Transamination conversion in a closed ammonia dose

Statement

A surface carries amide ligands that exchange one for one with ammonia:

surface–NEtMe + NH₃(g) ⇌ surface–NH₂ + HNEtMe(g)

Let r > 0 be the number of NH₃ molecules dosed per exchangeable ligand, K > 0 the equilibrium constant and x the fraction of these ligands exchanged at equilibrium. Then

x² = K(1 − x)(r − x), with 0 < x < min(1, r).   (1)

The bounds belong to the result, for they select one root:

x = 2Kr / [K(r + 1) + S], S = √[K²(r − 1)² + 4Kr].   (2)

For fixed r > 1 and K → ∞, the residual ligand fraction follows

1 − x ≈ 1/[K(r − 1)],   (3)

in the sense that K(1 − x) tends to 1/(r − 1).

Premises

The vessel is closed, with fixed volume and temperature. The gases are ideal. The exchangeable sites are equivalent and independent, so that their activities are their site fractions. At the start there is neither free amine nor surface NH₂ on these sites. The exchange is the sole reaction, and no gas is held on the surface without reacting.

Setting

The surface derives from Hf(NEtMe)₄, and the dose is r = 2. The equilibrium constant is an assumed model parameter, K = 50. The numbers below therefore describe the model, not a measured hafnium surface.

Wrong attempt: the answer reached here is false

W1. Expanding the equation in (1) gives (K − 1)x² − K(r + 1)x + Kr = 0.

W2. Its roots are x = [K(r + 1) ± S] / [2(K − 1)].

W3. An exchanged fraction must be positive, so the plus sign is taken: x = [K(r + 1) + S] / [2(K − 1)].

W4. With the values of the setting, x = 2.080. The attempt concludes that no original ligand remains.

Symptom

The material balance gives the answer away. The amounts left, per initial exchangeable ligand, would be

ligand: 1 − x = −1.080
ammonia: r − x = −0.0801

Both are negative. More ligand has been exchanged than was present, and more ammonia has been consumed than was dosed. Putting the root back into equation (1) does not reveal this: the two negative factors have a positive product, and the equation is satisfied.

Faulty line

The fault is in W3. Positivity of x does not select a root, because for K > 1 both roots are positive: their sum K(r + 1)/(K − 1) and their product Kr/(K − 1) are positive, and S is real. The amounts of remaining ligand and ammonia must be positive as well.

Mended derivation

1. Balance. Per initial exchangeable ligand, equilibrium leaves 1 − x of amide ligand and r − x of ammonia, and has formed x of surface NH₂ and x of free amine. Both gases share one volume and one temperature, so their pressure ratio equals their amount ratio. Hence K = x·x / [(1 − x)(r − x)], which is the equation in (1).

2. One admissible root. Put m = min(1, r). Between 0 and m, the left side x² rises from 0 to m², while the right side K(1 − x)(r − x) falls from Kr to 0. They cross exactly once.

3. Choice of sign for K > 1. The difference K(1 − x)(r − x) − x² is negative at x = max(1, r) and positive for sufficiently large x. The second root therefore exceeds both 1 and r. The admissible root is the smaller one:

x = [K(r + 1) − S] / [2(K − 1)].

Multiplying numerator and denominator by K(r + 1) + S, and using K²(r + 1)² − S² = 4rK(K − 1), gives (2).

4. Remaining values of K. For K < 1 the product of the roots is negative, so there is one positive root; the same rearrangement shows that (2) is that root. For K = 1 the equation is linear, with x = r/(r + 1), and (2) gives the same value because S = r + 1.

5. Large K. For fixed r > 1, S/K tends to r − 1, so (2) gives x → 2r/(2r) = 1. Rewriting (1) as K(1 − x) = x²/(r − x) then gives the limit 1/(r − 1), which proves (3).

Size of the error

For r = 2 and K = 50, the correct result is

exchanged fraction: x = 0.9811
residual ligand: 1 − x = 0.0189
remaining ammonia: r − x = 1.019

Estimate (3) gives a residual of 0.0200.

The wrong root is too large by S/(K − 1) = 1.099, or by a factor of 2.12. A larger K does not remove the error: for fixed r > 1 and K → ∞, the wrong root tends to r and the correct one to 1, so their difference tends to r − 1.

The correct root stays below the bound min(1, r) at every dose, while the wrong root lies above it throughout. Both roots of (1) are plotted against r, with K = 50 held fixed. The gap between them is narrowest near r = 1 and widens as more ammonia is dosed beyond that.

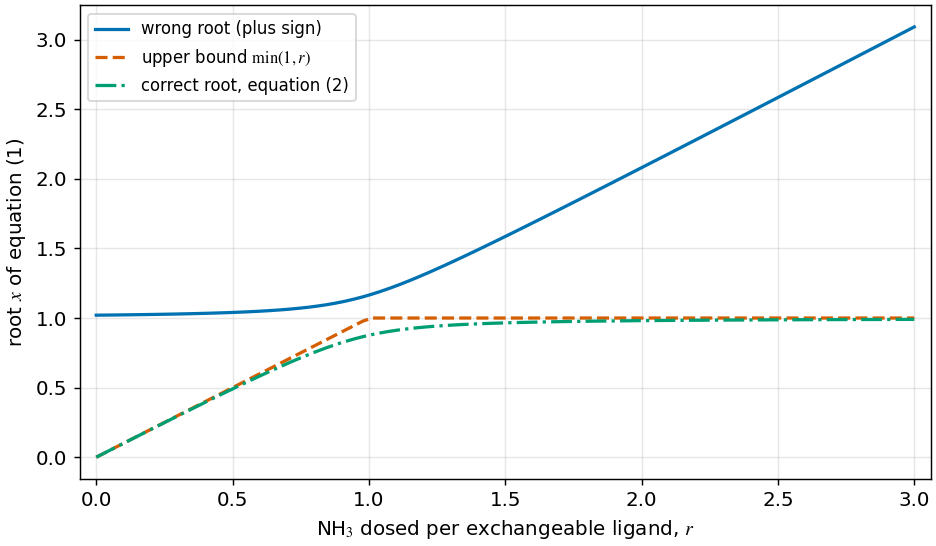

